## Photodiode with an exponential antiblooming barrier

**Conventions.** $n$: collected electrons, treated as continuous, with $n(0)=0$. $F$: constant generation rate. $F_0$: overflow rate of the empty well, $0<F_0<F$. $q>0$: elementary charge. $V_T=kT/q$. No electrons return from the drain.

**Setting.** 1 µm pixel, $n_t$ = 60 electrons, $T$ = 330 K. Assumed model rates: $F$ = 10⁶ s$^{-1}$, $F_0$ = 10⁻¹² s$^{-1}$.

### Wrong attempt (contains an error)

Charge lowers the barrier, so the overflow rate is written as

$$F_\text{out}=F_0\,e^{n/V_T}\qquad\text{(W)}$$

Balance $F=F_\text{out}$ gives the plateau $n_\infty=V_T\ln(F/F_0)$. With $V_T$ = 28.4 mV read as 28.4 electrons:

$n_\infty$ = 1179 electrons. **Wrong.**

### Symptom

Insert $V_T$ in volts instead of millivolts: the same formula now gives 1.18 electrons. One well has two plateaus, a factor of 1000 apart. The exponent $n/V_T$ has the dimension 1/voltage.

### Faulty line

Line (W). $V_T$ is a voltage scale, while $n$ is a count. The capacitance and the barrier coupling that connect them are missing.

### Mended derivation

**Charge scale.** Let the diode have constant capacitance $C$.

- $n$ electrons raise the electron energy in the diode by $q^2n/C$.
- The barrier top rises by $(1-\eta)q^2n/C$, which defines the coupling factor $\eta$, taken constant with $0<\eta\le1$.
- The barrier height therefore falls by $\eta q^2n/C$.

For Boltzmann emission with a fixed prefactor,

$$F_\text{out}=F_0\,e^{n/n_t},\qquad n_t=\frac{C\,kT}{\eta q^2}=\frac{C\,V_T}{\eta q}.$$

**Transient.** The balance is

$$\dot n=F-F_0e^{n/n_t}.$$

Set $u=e^{-n/n_t}$. Then

$$\dot u=-\frac{u}{n_t}\,\dot n=\frac{F_0-Fu}{n_t},\qquad u(0)=1.$$

This linear equation has the solution

$$u=\frac{F_0}{F}+\Big(1-\frac{F_0}{F}\Big)e^{-Ft/n_t},$$

hence

$$\boxed{n(t)=-n_t\ln\!\Big[\frac{F_0}{F}+\Big(1-\frac{F_0}{F}\Big)e^{-Ft/n_t}\Big]}$$

**Limits.** Taking out the factor $e^{-Ft/n_t}$ gives

$$n=Ft-n_t\ln\!\Big[1+\frac{F_0}{F}\big(e^{Ft/n_t}-1\big)\Big].$$

- For $F_0\ll F$ and while $(F_0/F)(e^{Ft/n_t}-1)\ll1$: $n\approx Ft$.
- For $t\to\infty$: $n_\infty=n_t\ln(F/F_0)$.
- The line $Ft$ meets the plateau at $t_k=n_\infty/F$. There $n=n_\infty-n_t\ln(2-F_0/F)$.

### Size of the error

The given $n_t$ and $T$ fix the barrier lowering per electron, expressed as a voltage:

$\eta q/C=V_T/n_t$ = 0.474 mV.

Reading millivolts as electrons silently set this to 1 mV.

| Model quantity | Wrong | Mended |
|---|---|---|
| Charge scale (electrons) | 28.4 | 60 |
| Plateau (electrons) | 1179 | 2487 |
| $n$ at $t$ = 2 ms (electrons) | 1179 | 2000 |
| $t_k$ (ms) | 1.18 | 2.49 |

The wrong plateau is too low by 1308 electrons, or 52.6 % of the mended value. This percentage is independent of the assumed rates, since $\ln(F/F_0)$ cancels in the ratio of the plateaus.

Both curves first rise together, then the wrong one levels off at 1179 electrons while the mended one climbs on to 2487. Plotted is the boxed $n(t)$ with the mended charge scale $n_t$ = 60 electrons and with the wrong one of 28.4 electrons, at fixed $T$ = 330 K, $F$ = 10⁶ s$^{-1}$ and $F_0$ = 10⁻¹² s$^{-1}$.

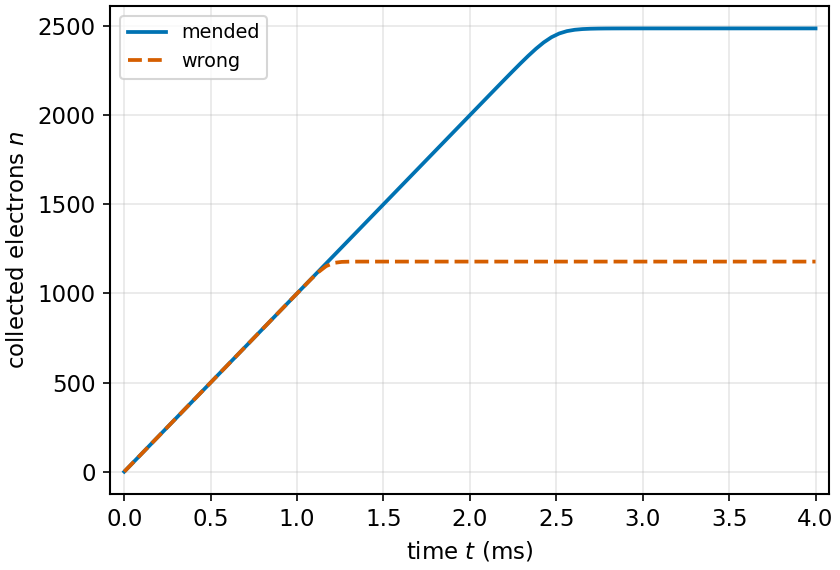

